Vibrational species of linear molecules: N₂O as a process gas

PROBLEM

An infrared monitor is to identify N₂O in the gas line of a deposition tool. The molecule is modelled as a linear chain N–N–O. A second, hypothetical chain N–O–N with two equal bonds serves as a comparison. Both chains have N = 3 atoms.

(a) Derive the symmetry species of the vibrations of a linear molecule with N atoms, without and with a centre of inversion. Apply the result to both chains.

(b) Find which fundamentals are allowed in infrared absorption and in Raman scattering.

(c) Calculate the fundamental wavenumbers of the N–N–O model, and decide which of them fall in the monitor's window from 1000 to 2500 cm⁻¹.

Data for part (c), with the atoms numbered 1 (end N), 2 (middle N) and 3 (O):

Masses: m₁ = m₂ = 14.003 amu, m₃ = 15.995 amu.
Assumed bond lengths: r₁ = 0.11 nm for N–N, r₂ = 0.12 nm for N–O.
Assumed stretching force constants: k₁ = 1800 N/m for N–N, k₂ = 1200 N/m for N–O.
Assumed bending constant: κ = 4 eV, for an angle in radians.

The potential energy is harmonic and has no coupling terms between the two stretches and the bend. The wavenumbers are therefore those of the model.

Conventions: the z axis is the molecular axis, and x and y are perpendicular to it. Σ⁺ denotes a nondegenerate species that is unchanged by every rotation about z and by every reflection in a plane containing z. Π denotes the doubly degenerate species of the pair (x, y). The subscripts g and u mean even and odd under inversion.

SOLUTION

(a) The species

Step 1: all displacements, no centre of inversion.

The point group is C∞v. Its operations are rotations about z and reflections in planes containing z. Every atom lies on the axis, so no operation moves an atom to another site. Each atom's three displacements therefore transform among themselves:

• the displacement along z is unchanged by every operation: Σ⁺;
• the displacements along x and y transform as a vector in the plane: Π.

For N atoms the 3N displacements give

Γ(3N) = N Σ⁺ + N Π.

The characters confirm this. A rotation by φ has the character N(1 + 2 cos φ), and a reflection has the character N. The species Σ⁺ contributes 1 to both, and Π contributes 2 cos φ and 0.

Step 2: remove the motions that are not vibrations.

Translation along z is Σ⁺, and translations along x and y form Π. Rotations about x and y form a second Π. Rotation about z displaces no atom, so there is nothing to remove for it. Five motions leave the 3N displacements, namely Σ⁺ + 2Π:

C∞v: Γ(vib) = (N − 1) Σ⁺ + (N − 2) Π.

The count is (N − 1) + 2(N − 2) = 3N − 5.

Step 3: add a centre of inversion.

The point group is now D∞h, which is C∞v combined with the inversion. Let the molecule have p pairs of equivalent atoms and q central atoms, where q is 0 or 1. Then N = 2p + q.

Inversion takes a displacement d on one atom of a pair to −d on its partner. Two combinations follow:

• Equal displacements (d, d) become (−d, −d). They are odd, u.
• Opposite displacements (d, −d) become (d, −d). They are even, g.

Each pair thus gives Σg⁺ + Σu⁺ + Πg + Πu. A central atom stays in place while its displacement changes sign, so it gives Σu⁺ + Πu. The sum is

Γ(3N) = p Σg⁺ + (p + q) Σu⁺ + p Πg + (p + q) Πu.

A translation moves all atoms equally, so the translations are Σu⁺ + Πu. A rotation about x or y moves the two atoms of a pair in opposite directions, so these rotations are Πg. Subtraction gives

Γ(vib) = p Σg⁺ + (p + q − 1) Σu⁺ + (p − 1) Πg + (p + q − 1) Πu.

For even N, p = N/2 and q = 0:

D∞h, N even: Γ(vib) = (N/2) Σg⁺ + (N/2 − 1)(Σu⁺ + Πg + Πu).

For odd N, p = (N − 1)/2 and q = 1:

D∞h, N odd: Γ(vib) = ((N − 1)/2)(Σg⁺ + Σu⁺ + Πu) + ((N − 3)/2) Πg.

With each Π counted twice, the total is 6p + 3q − 5 = 3N − 5 in both cases.

Step 4: insert N = 3.

N–N–O has no centre of inversion: Γ(vib) = 2Σ⁺ + Π.
N–O–N has one: Γ(vib) = Σg⁺ + Σu⁺ + Πu.

Each chain has 3 × 3 − 5 = 4 vibrational degrees of freedom. The two Σ vibrations are stretches along the axis. The Π vibration is a bend, which can take place in the xz plane or the yz plane at the same frequency.

(b) The selection rules

Consider a fundamental transition from the vibrational ground state to the first excited level of one mode, in the harmonic approximation and within one nondegenerate electronic state. The ground-state function is totally symmetric, and the excited function transforms like the normal coordinate. The transition integral can differ from zero only if the operator has a component of the same species as that coordinate.

For infrared absorption in the electric dipole approximation, the operator is the dipole moment. It transforms like x, y and z:

C∞v: Σ⁺ + Π.
D∞h: Σu⁺ + Πu.

For Raman scattering with a symmetric polarisability tensor, the operator transforms like the products of two coordinates. The components z² and x² + y² are Σ⁺, the pair (xz, yz) is Π, and the pair (x² − y², xy) is Δ. With a centre of inversion all of these are g, because a product of two odd coordinates is even.

Comparison with the species from part (a) gives:

N–N–O, both Σ⁺ stretches: infrared allowed, Raman allowed.
N–N–O, Π bend: infrared allowed, Raman allowed.
N–O–N, Σg⁺ stretch: infrared forbidden, Raman allowed.
N–O–N, Σu⁺ stretch: infrared allowed, Raman forbidden.
N–O–N, Πu bend: infrared allowed, Raman forbidden.

The N–N–O chain therefore has three infrared-allowed fundamentals, and the N–O–N chain has two. All three fundamentals of N–N–O are allowed in both kinds of spectrum, whereas no fundamental of N–O–N is.

(c) The wavenumbers of the N–N–O model

Stretches, 2Σ⁺.

Let z₁, z₂ and z₃ be the axial displacements from equilibrium. The bond extensions are S₁ = z₂ − z₁ and S₂ = z₃ − z₂, and the stretching energy is ½k₁S₁² + ½k₂S₂². Newton's equations are

m₁ z₁″ = k₁S₁
m₂ z₂″ = −k₁S₁ + k₂S₂
m₃ z₃″ = −k₂S₂

where a double prime is the second time derivative. Dividing by the masses and subtracting gives

S₁″ = −A S₁ + (k₂/m₂) S₂
S₂″ = (k₁/m₂) S₁ − B S₂

with A = k₁(1/m₁ + 1/m₂) and B = k₂(1/m₂ + 1/m₃).

For motion at angular frequency ω, each second derivative equals −ω² times the extension. A nonzero solution requires

(A − ω²)(B − ω²) = k₁k₂/m₂²,

and therefore

ω±² = (A + B)/2 ± √[((A − B)/2)² + k₁k₂/m₂²].

The masses are converted from amu to kg, and 1 N/m = 1 kg/s². The inputs to this formula are

A = 1.548 × 10²⁹ s⁻²
B = 9.679 × 10²⁸ s⁻²
k₁k₂/m₂² = 3.995 × 10⁵⁷ s⁻⁴

and the results are

ω₊² = 1.954 × 10²⁹ s⁻²
ω₋² = 5.626 × 10²⁸ s⁻².

The wavenumber is ν̃ = ω/(2πc), where c is the speed of light:

ν̃₊ = 2346 cm⁻¹
ν̃₋ = 1259 cm⁻¹.

Bend, Π.

For small displacements in the xz plane, the bond angle departs from 180° by

θ = (x₁ − x₂)/r₁ + (x₃ − x₂)/r₂.

The bending energy in this plane is ½κθ². Its derivatives give the forces:

m₁ x₁″ = −κθ/r₁
m₂ x₂″ = κθ(1/r₁ + 1/r₂)
m₃ x₃″ = −κθ/r₂

Inserting these accelerations into θ″ gives θ″ = −κgθ, with

g = 1/(m₁r₁²) + 1/(m₃r₂²) + (1/r₁ + 1/r₂)²/m₂.

Hence ω² = κg. The yz plane gives the same equation, which is the double degeneracy of Π.

With lengths in metres and masses in kilograms,

g = 1.923 × 10⁴⁶ kg⁻¹ m⁻².

The bending constant is κ = 6.409 × 10⁻¹⁹ J. Since 1 J = 1 kg m²/s², the product has the unit s⁻²:

ω² = 1.232 × 10²⁸ s⁻²
ν̃(bend) = 589.3 cm⁻¹.

Check of the count.

The potential energy depends on four independent combinations of the nine displacements: S₁, S₂, and the bending angles in the two planes. The 9 × 9 matrix of force constants therefore has rank 4 and five zero eigenvalues. The zeros are the three translations and two rotations removed in part (a). The four nonzero eigenvalues of the mass-weighted matrix are ω₊², ω₋² and the bending value twice, in agreement with 2Σ⁺ + Π.

Result for the monitor.

Σ⁺ stretch: 2346 cm⁻¹, inside the window.
Σ⁺ stretch: 1259 cm⁻¹, inside the window.
Π bend: 589.3 cm⁻¹, below the window.

The plot below shows the three fundamental wavenumbers against the N–O force constant k₂, with k₁ = 1800 N/m, κ = 4 eV, the masses and the bond lengths held fixed. Both stretches lie in the window over a range of k₂ around the assumed 1200 N/m; a much weaker N–O bond puts the lower one below the window, and a much stiffer one puts the upper one above it. The bend does not depend on k₂ and stays below the window throughout.

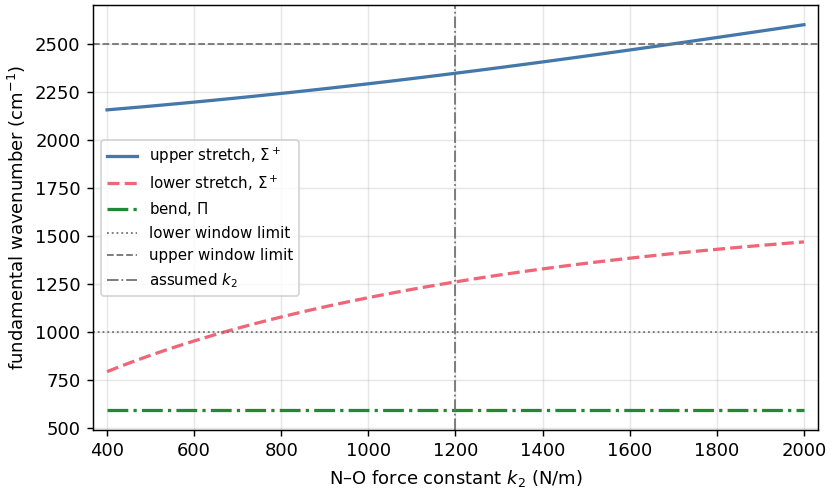

ANSWER

The vibrations of linear N–N–O are 2Σ⁺ + Π: four degrees of freedom with three fundamental wavenumbers in the model. All three fundamentals are allowed in the infrared and in Raman scattering. In the model with the assumed force constants and bond lengths, the monitor's window contains the two stretching fundamentals, and the bending fundamental lies below it.